## The model and the claim

**Student:** Measuring a particle's position kicks it. How can watching it lead to cooling, and how far?

**Lecturer:** Take one centre-of-mass coordinate of a levitated silica nanosphere, modelled by

$$H=H_0-u(t)\,x,\qquad H_0=\frac{p^2}{2m}+\frac{m\omega^2x^2}{2}.$$

The feedback force $u$ is a function of the measurement record up to time $t$. Position is measured continuously through the operator $c=\sqrt{2k}\,x$ with $k>0$, and a fraction $\eta_d$ of the output is detected, $0<\eta_d\le1$. Surroundings at temperature $T$, with damping rate $\gamma$, add a white Gaussian force of intensity $2m\gamma k_BT$. By intensity I mean the coefficient of $\delta(t-t')$ in the correlation function. We take $\gamma\to0$ at fixed $\gamma T$, which keeps this force and removes the friction. Define

$$k_{\rm th}=\frac{m\gamma k_BT}{\hbar^2},\qquad K=k+k_{\rm th},\qquad \eta=\frac{\eta_dk}{K},$$

$$D=2\hbar^2K,\qquad \lambda=8\eta_dk=8\eta K .$$

The record $r(t)$ is the position plus white noise of intensity $1/\lambda$.

**Student:** Which state are we describing?

**Lecturer:** The conditional state $\rho$, meaning the state given the record, and we start it as a Gaussian. Its means are $\bar x,\bar p$. Its covariance matrix $V$ has diagonal entries $V_x,V_p$, off-diagonal entry $C=\tfrac12\langle xp+px\rangle-\bar x\bar p$ and determinant $\Delta$. With the Wigner function

$$W(x,p)=\frac1{2\pi\hbar}\int d\xi\,e^{-ip\xi/\hbar}\,\langle x+\xi/2|\rho|x-\xi/2\rangle ,$$

the purity of a Gaussian state is $\operatorname{Tr}\rho^2=2\pi\hbar\int W^2\,dx\,dp=\hbar/(2\sqrt\Delta)$. The occupation $n$ is defined by setting $\hbar\omega(n+\tfrac12)$ equal to the stationary value of $\langle H_0\rangle$, averaged over records.

I claim that $V$ obeys a deterministic Riccati equation, and that in the steady state

$$\Delta=\frac{\hbar^2}{4\eta},\qquad \operatorname{Tr}\rho^2=\sqrt\eta,\qquad n\ge n_{\min}=\frac{\eta^{-1/2}-1}{2}.\tag{1}$$

Feedback approaches this bound when the measurement is weak.

## First route: the stochastic master equation

**Lecturer:** Start from the Itô equation for diffusive measurement,

$$d\rho=-\frac i\hbar[H,\rho]\,dt+\Big(c\rho c-\tfrac12\{c^2,\rho\}\Big)dt-k_{\rm th}[x,[x,\rho]]\,dt+\sqrt{\eta_d}\,\big(\{c,\rho\}-2\langle c\rangle\rho\big)\,dB .$$

Here $dB=\sqrt\lambda\,(r-\bar x)\,dt$ is a Wiener increment, with $dB^2=dt$. The second term equals $-k[x,[x,\rho]]\,dt$, so it joins the thermal term with total coefficient $K$. Under the Wigner transform, $[x,[x,\rho]]$ becomes $-\hbar^2\partial_p^2W$ and $\{x,\rho\}$ becomes $2xW$. Hence

$$dW=\mathcal LW\,dt+\sqrt\lambda\,(x-\bar x)\,W\,dB,\qquad \mathcal L=-\frac pm\partial_x+(m\omega^2x-u)\,\partial_p+\frac D2\partial_p^2 .\tag{2}$$

**Student:** The factor $x-\bar x$ couples every moment to a higher one. You will have to truncate.

**Lecturer:** The hierarchy closes by itself. Itô's rule gives

$$d\ln W=\frac{\mathcal LW}{W}\,dt+\sqrt\lambda\,(x-\bar x)\,dB-\frac\lambda2(x-\bar x)^2dt .$$

If $\ln W$ is quadratic in $x$ and $p$, every term on the right has degree two at most, including $\partial_p^2W/W=\partial_p^2\ln W+(\partial_p\ln W)^2$. A Gaussian therefore stays Gaussian, and its third central moments vanish.

Multiply (2) by $x$ or $p$ and integrate by parts:

$$d\bar x=\frac{\bar p}{m}\,dt+\sqrt\lambda\,V_x\,dB,\qquad d\bar p=(u-m\omega^2\bar x)\,dt+\sqrt\lambda\,C\,dB .\tag{3}$$

For the position variance, (2) gives $d\langle x^2\rangle=(2/m)(C+\bar x\bar p)\,dt+\sqrt\lambda\,\langle(x-\bar x)x^2\rangle\,dB$. Use it in $dV_x=d\langle x^2\rangle-2\bar x\,d\bar x-(d\bar x)^2$. The noise terms combine into $\sqrt\lambda\,\langle(x-\bar x)^3\rangle\,dB=0$, and the Itô term is $-\lambda V_x^2\,dt$. For $V_p$ and $C$ the noise terms are again third central moments, and the Itô terms are $-(d\bar p)^2$ and $-d\bar x\,d\bar p$. This leaves

$$\begin{aligned}\dot V_x&=\frac{2C}{m}-\lambda V_x^2,\\ \dot V_p&=-2m\omega^2C+D-\lambda C^2,\\ \dot C&=\frac{V_p}{m}-m\omega^2V_x-\lambda V_xC .\end{aligned}\tag{4}$$

Equations (3) and (4) are the quantum Kalman filter. Neither the record nor the force appears in the Riccati equation (4).

**Student:** The kicks increase $V_p$ and the information decreases all the uncertainties. Why should the balance not depend on the trap?

**Lecturer:** Form $\dot\Delta=V_p\dot V_x+V_x\dot V_p-2C\dot C$. The terms containing $m$ and $\omega$ cancel:

$$\dot\Delta=V_x\,(D-\lambda\Delta).$$

Since $V_x>0$, a steady state has $\Delta=D/\lambda=\hbar^2/(4\eta)$ and purity $\sqrt\eta$.

For the separate entries, put $g=\lambda V_x$. The first and third lines of (4) give

$$V_x=\frac g\lambda,\qquad C=\frac{mg^2}{2\lambda},\qquad V_p=\frac{m^2g}{\lambda}\Big(\omega^2+\frac{g^2}{2}\Big).\tag{5}$$

The second line then requires

$$g\,\Omega=\frac{\sqrt{\lambda D}}{m},\qquad \Omega^2=\omega^2+\frac{g^2}{4}.\tag{6}$$

The product $g\Omega$ rises monotonically from zero with $g$, so there is one positive root:

$$g^2=2\omega^2\big(\sqrt{1+a^2}-1\big),\qquad a=\frac{4\hbar K\sqrt\eta}{m\omega^2}.$$

Weak measurement means $a\ll1$, for which $g\simeq a\omega$.

**Student:** A narrow state can still be far from the centre of the trap. You haven't cooled anything.

**Lecturer:** That is the job of the feedback. The energy $\langle H_0\rangle$ is the sum of the energy of the means, $\bar p^2/2m+m\omega^2\bar x^2/2$, and the energy of the covariances. By (5) and (6), the latter is

$$E_c=\frac{V_p}{2m}+\frac{m\omega^2V_x}{2}=\frac{mg\Omega^2}{\lambda}=\frac{\hbar\Omega}{2\sqrt\eta}.\tag{7}$$

The force cannot change $E_c$, and the energy of the means is non-negative. Because $\Omega>\omega$,

$$n\ge n_c=\frac12\Big(\frac{\Omega}{\omega\sqrt\eta}-1\Big)>n_{\min}.\tag{8}$$

**Student:** But a force acts on $\bar p$, while (3) also puts noise into $\bar x$. Can you get near the bound?

**Lecturer:** Choose $u=-\Gamma\bar p$ with $\Gamma>0$. Write $\Sigma_x,\Sigma_p,\Sigma_c$ for the record averages of $\bar x^2,\bar p^2,\bar x\bar p$, and put $b_1=\sqrt\lambda\,V_x$, $b_2=\sqrt\lambda\,C$. Itô's rule applied to (3) gives the stationary conditions

$$\frac{2\Sigma_c}{m}+b_1^2=0,\qquad -2m\omega^2\Sigma_c-2\Gamma\Sigma_p+b_2^2=0,$$

$$\frac{\Sigma_p}{m}-m\omega^2\Sigma_x-\Gamma\Sigma_c+b_1b_2=0 .$$

Solve them in order for $\Sigma_c$, $\Sigma_p$ and $\Sigma_x$. The average energy of the means is

$$E_m=\frac{\Sigma_p}{2m}+\frac{m\omega^2\Sigma_x}{2}=\frac{mg^2}{\lambda}\Big[\frac{\Omega^2}{2\Gamma}+\frac{\Gamma+g}{4}\Big].\tag{9}$$

Adding (7),

$$n+\frac12=\frac{\Omega}{2\omega\sqrt\eta}\Big[1+\frac{g}{2\Gamma}+\frac{g(\Gamma+g)}{4\Omega^2}\Big].\tag{10}$$

With $\Gamma=\omega$ the right side is $[1+3g/(4\omega)+O(g^2/\omega^2)]/(2\sqrt\eta)$. Thus $n\to n_{\min}$ as $a\to0$ at fixed $\eta$, which completes (1).

## Second route: the path integral for the density matrix

**Student:** All the narrowing in (4) came from $dB^2=dt$. I'd like a derivation that uses neither that rule nor the master equation.

**Lecturer:** Then cut time into slices of length $\tau$. In each slice the detected reading $r$ acts on the state through the measurement operator

$$M(r)=\Big(\frac{\lambda\tau}{2\pi}\Big)^{1/4}\exp\Big[-\frac{\lambda\tau}{4}(x-r)^2\Big].$$

It satisfies $\int M^2dr=1$ and gives the reading a noise variance $1/(\lambda\tau)$, as the model requires. Label the two sides of the density matrix by $x_\pm=x\pm\xi/2$. The map $\rho\to M\rho M$ multiplies the matrix element by a constant times

$$\exp\Big[-\frac{\lambda\tau}{2}(x-r)^2-\frac{\lambda\tau}{8}\xi^2\Big].$$

The undetected output is a measurement of the same form, with $8(1-\eta_d)k$ in place of $\lambda$. Integrating over its reading leaves $\exp[-(1-\eta_d)k\tau\xi^2]$. A thermal force $F$ contributes the phase $e^{iF\xi\tau/\hbar}$, whose Gaussian average is $\exp(-k_{\rm th}\tau\xi^2)$. The three coefficients of $-\tau\xi^2$ add up to $K$.

Between readings each side evolves with the Feynman propagator. As $\tau\to0$, a pair of paths therefore has the weight

$$\exp\int_0^t\Big[\frac i\hbar\big(m\dot x\dot\xi-m\omega^2x\xi+u\xi\big)-K\xi^2-\frac\lambda2(x-r)^2\Big]dt' .$$

**Student:** With feedback, $u$ may be a nonlinear function of the record. Is this still a Gaussian integral?

**Lecturer:** It is, because we hold the record fixed, and then $r$ and $u$ are given functions of time. Integrate $m\dot x\dot\xi$ by parts. The boundary term at the start turns the initial density matrix into its Wigner function $W_0$, taken at momentum $m\dot x(0)$. The one at the end sets $p=m\dot x(t)$ in the final Wigner transform. In between, $\xi$ multiplies $-if/\hbar$, where $f=m\ddot x+m\omega^2x-u$. Each slice gives

$$\int d\xi\,e^{-if\xi\tau/\hbar-K\tau\xi^2}\propto e^{-f^2\tau/(2D)} .$$

What remains is a sum over paths that end at $(x,p)$:

$$W(x,p,t)\propto\int\mathcal Dx\;W_0\,\exp\Big\{-\int_0^t\Big[\frac{f^2}{2D}+\frac\lambda2(x-r)^2\Big]dt'\Big\}.\tag{11}$$

The exponent, including $\ln W_0$, is quadratic in the path. So $W\propto e^{-S}$, where $S(x,p,t)$ is the minimum of minus that exponent; the fluctuation factor does not depend on the end point.

**Student:** Where is the Riccati equation in that?

**Lecturer:** Extend the paths by one slice and minimise over its value of $f$. The terms involved are $f^2/(2D)-f\,\partial_pS$, with minimum at $f=D\,\partial_pS$. This gives the Hamilton–Jacobi equation

$$\partial_tS+\frac pm\partial_xS+(u-m\omega^2x)\,\partial_pS+\frac D2(\partial_pS)^2=\frac\lambda2(x-r)^2 .$$

Put $z=(x,p)^{\mathsf T}$ and $S=\tfrac12(z-\bar z)^{\mathsf T}J(z-\bar z)+S_0(t)$, so that $J=V^{-1}$. Define

$$A=\begin{pmatrix}0&1/m\\-m\omega^2&0\end{pmatrix},\qquad Q=\begin{pmatrix}0&0\\0&D\end{pmatrix},\qquad \Lambda=\begin{pmatrix}\lambda&0\\0&0\end{pmatrix}.$$

The terms quadratic in $z-\bar z$ give $\dot J+A^{\mathsf T}J+JA+JQJ=\Lambda$. With $\dot V=-V\dot JV$ this becomes

$$\dot V=AV+VA^{\mathsf T}+Q-V\Lambda V,$$

whose entries are (4). The linear terms give

$$\dot{\bar x}=\frac{\bar p}{m}+\lambda V_x\,\varepsilon,\qquad \dot{\bar p}=u-m\omega^2\bar x+\lambda C\,\varepsilon,\qquad \varepsilon=r-\bar x .\tag{12}$$

The covariances are deterministic because $r$ and $u$ enter the path-dependent part of the exponent linearly: they move its minimum and leave its curvature unchanged.

**Student:** Now you'll borrow the steady state from the first route.

**Lecturer:** I can get it from the minimising path. To find $J$, set $r$, $u$ and the initial means to zero. With $h=\ddot x+\omega^2x$, the Euler–Lagrange equation is

$$\ddot h+\omega^2h+\frac{\lambda D}{m^2}\,x=0 .$$

Solutions $e^{st}$ need $s^2+\omega^2=\pm i\sqrt{\lambda D}/m$. Write the four roots as $s=\pm g/2\pm i\Omega$, which defines positive $g$ and $\Omega$ afresh. The real and imaginary parts of the condition are the two equations (6).

The two solutions with negative real part serve to meet the initial condition, and they die out over a record much longer than $1/g$. The other two vanish in the remote past and obey $\ddot x=g\dot x-(\omega^2+g^2/2)x$. Along such a path

$$h=g\dot x-\frac{g^2}{2}x,\qquad \dot h=\frac{g^2}{2}\dot x-g\Big(\omega^2+\frac{g^2}{2}\Big)x .$$

Two integrations by parts, with the Euler–Lagrange equation, reduce $S$ to a boundary term:

$$S=\frac{m^2}{2D}\big(h\dot x-\dot hx\big)=\frac{g}{2D}\Big[p^2-mg\,xp+m^2\Big(\omega^2+\frac{g^2}{2}\Big)x^2\Big].$$

Reading off $J$, we find $\det J=m^2g^2\Omega^2/D^2=\lambda/D$. Hence $\Delta=\hbar^2/(4\eta)$, the purity is $\sqrt\eta$, and inverting $J$ yields (5) and with it (7). The bound follows from the inequality of the arithmetic and geometric means:

$$\langle H_0\rangle\ge\frac{V_p}{2m}+\frac{m\omega^2V_x}{2}\ge\omega\sqrt{V_xV_p}\ge\omega\sqrt\Delta=\frac{\hbar\omega}{2\sqrt\eta}.$$

**Student:** To show that feedback approaches it, you need the statistics of the record. The first route had them built in.

**Lecturer:** Now let $r$ vary. By the Born rule, the weight in (11), summed over all paths and end points, is the probability density of the record, up to a constant factor. Since the Gaussian $W_0$ is positive, we may compute record averages by treating the weight formally as a joint density for path and record. Change variables to $f$ and $\zeta=r-x$. The Jacobian is constant because $u$ depends on earlier readings. So $f$ and $\zeta$ are independent white noises of intensities $D$ and $1/\lambda$.

Take Fourier components $e^{st}$ with $s=i\nu$, and use two-sided spectra integrated with $d\nu/2\pi$. The definition of $f$ and the steady form of (12) read

$$(s^2+\omega^2)\,x=\frac{u+f}{m},\qquad (s^2+\omega^2)\,\bar x=\frac um+\Big(gs+\frac{g^2}{2}\Big)\varepsilon .$$

Subtract, and use $\varepsilon=x-\bar x+\zeta$:

$$\varepsilon=\frac{f/m+(s^2+\omega^2)\,\zeta}{s^2+gs+\omega^2+g^2/2}.$$

The squared modulus of the denominator is $(\omega^2-\nu^2)^2+g^2\Omega^2$. By (6), the spectrum of the numerator is this same expression divided by $\lambda$. Thus $\varepsilon$ is white, with intensity $1/\lambda$. For $u=-\Gamma\bar p$, equation (12) gives

$$\bar x=\frac{gs+g\Gamma+g^2/2}{s^2+\Gamma s+\omega^2}\,\varepsilon,\qquad \frac{\bar p}{m}=\frac{g^2s/2-g\omega^2}{s^2+\Gamma s+\omega^2}\,\varepsilon .$$

For real $\beta_0,\beta_1$, the residue theorem gives

$$\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\frac{\beta_1^2\nu^2+\beta_0^2}{(\omega^2-\nu^2)^2+\Gamma^2\nu^2}=\frac{\beta_1^2+\beta_0^2/\omega^2}{2\Gamma}.$$

The energy of the means is therefore

$$E_m=\frac{mg^2}{4\Gamma\lambda}\Big[2\omega^2+\frac{g^2}{4}+\Big(\Gamma+\frac g2\Big)^2\Big].$$

This equals (9), so (10) and its weak-measurement limit follow again.

## What each route assumes

**Student:** The answers agree, but that could reflect shared premises. Which are they?

**Lecturer:** Both routes use a harmonic trap of fixed frequency, a measurement linear in $x$, white Gaussian noises, thermal diffusion without friction, known parameters and a Gaussian initial state. Both take the feedback to be a uniform force fixed by the past record, with no added noise. For (10), both also take it to act without delay.

The first route assumes the stochastic master equation and Itô calculus, including the statement that $dB$ is a Wiener increment. It proves that the state stays Gaussian. It assumes stationarity and finds the one steady state with $V_x>0$.

The second route assumes Gaussian measurement operators, the Born rule and the continuum limit of the sliced propagator. It derives the whiteness of $r-\bar x$. It also obtains the steady state as the long-time limit, through the decay of the solutions tied to the initial condition.

**Student:** Equation (11) looks like a classical probability. Where did quantum mechanics enter?

**Lecturer:** In the link between $D$ and $\lambda$. In the first route, one operator $c$ supplies both the conditioning term and the double commutator. In the second, one operator $M$ supplies both the $(x-r)^2$ term and the $\xi^2$ term. Either way $D\ge\hbar^2\lambda/4$, so the steady state obeys $\Delta\ge\hbar^2/4$. Undetected output and thermal force add to $D$ without adding to $\lambda$, which is why both belong in $\eta$.

## The model sphere

**Student:** If weak measurement is best, why not send $k$ to zero?

**Lecturer:** At fixed $k_{\rm th}>0$ that sends $\eta$ to zero, and $n_{\min}$ diverges. Without feedback the mean energy grows at the rate $D/2m$. In quanta per unit time, this is the sum of a backaction rate $R_{\rm ba}=\hbar k/(m\omega)$ and a thermal rate $R_{\rm th}=\gamma k_BT/(\hbar\omega)$. In these terms

$$\eta=\frac{\eta_dR_{\rm ba}}{R_{\rm ba}+R_{\rm th}},\qquad a=\frac{4\sqrt\eta\,(R_{\rm ba}+R_{\rm th})}{\omega}.$$

Having both $\eta\simeq\eta_d$ and $a\ll1$ requires $R_{\rm th}\ll R_{\rm ba}\ll\omega/(4\sqrt{\eta_d})$.

Let the trap frequency $\omega/2\pi$ be 100 kHz. Assume for the model a mass of 2 × 10⁻¹⁸ kg, a detection efficiency of 0.4, a temperature of 300 K and a damping rate of 10⁻⁴ s⁻¹. Then $R_{\rm th}$ is 6250 s⁻¹. For three assumed backaction rates, equations (1), (8) and (10) give:

| $R_{\rm ba}$ (s⁻¹) | $\eta$ | $g/\omega$ | $n_{\min}$ | $n_c$ | $n$ at $\Gamma=\omega$ |
|---|---|---|---|---|---|
| 2000 | 0.0970 | 0.0164 | 1.11 | 1.11 | 1.13 |
| 20000 | 0.305 | 0.0922 | 0.406 | 0.407 | 0.471 |
| 200000 | 0.388 | 0.764 | 0.303 | 0.359 | 0.940 |

**Student:** So $n_{\min}$ falls down the table, yet this controller does best in the middle row.

**Lecturer:** Yes. In the first row thermal heating exceeds backaction and lowers $\eta$. In the last row $\eta$ is highest, but the means carry more energy, as (9) describes. In the middle row the model sphere has a conditional width $\sqrt{V_x}$ of 8.71 pm and a conditional purity of 0.552. Feedback holds it at an occupation of 0.471, against the bound of 0.406.

The occupation $n$ at $\Gamma=\omega$ passes through a minimum as the backaction rate grows, while the bound $n_{\min}$ keeps falling towards 0.291, its value at $\eta=\eta_d$. The curves follow (1), (8) and (10) for the model sphere, with $\omega/2\pi$ held at 100 kHz, $\eta_d$ at 0.4 and $R_{\rm th}$ at 6250 s⁻¹. They nearly coincide when the measurement is weak; when it is strong, most of the excess over the bound is the gap between $n$ and $n_c$, which is the energy of the means in quanta.

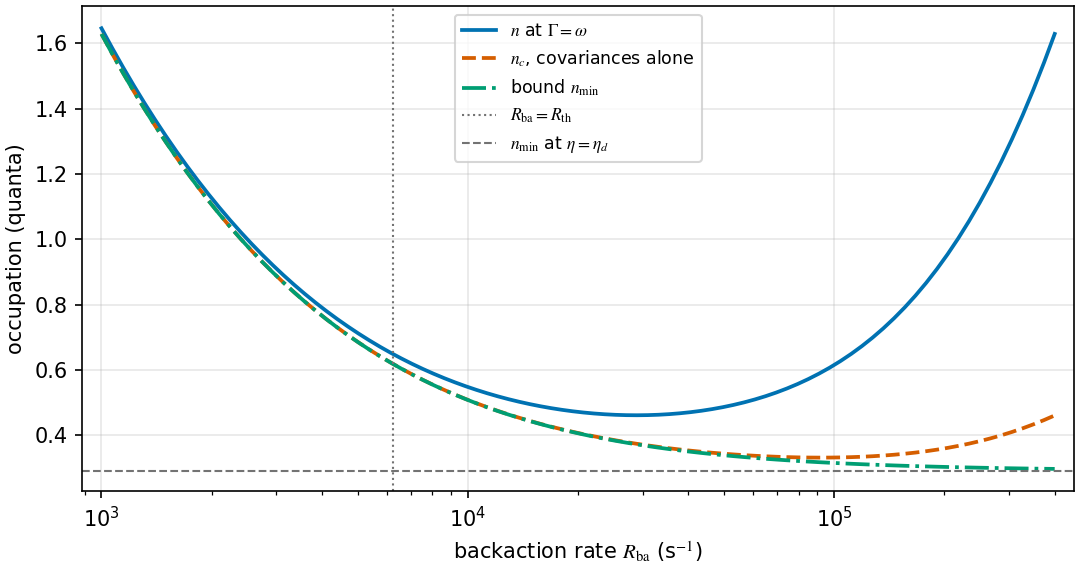

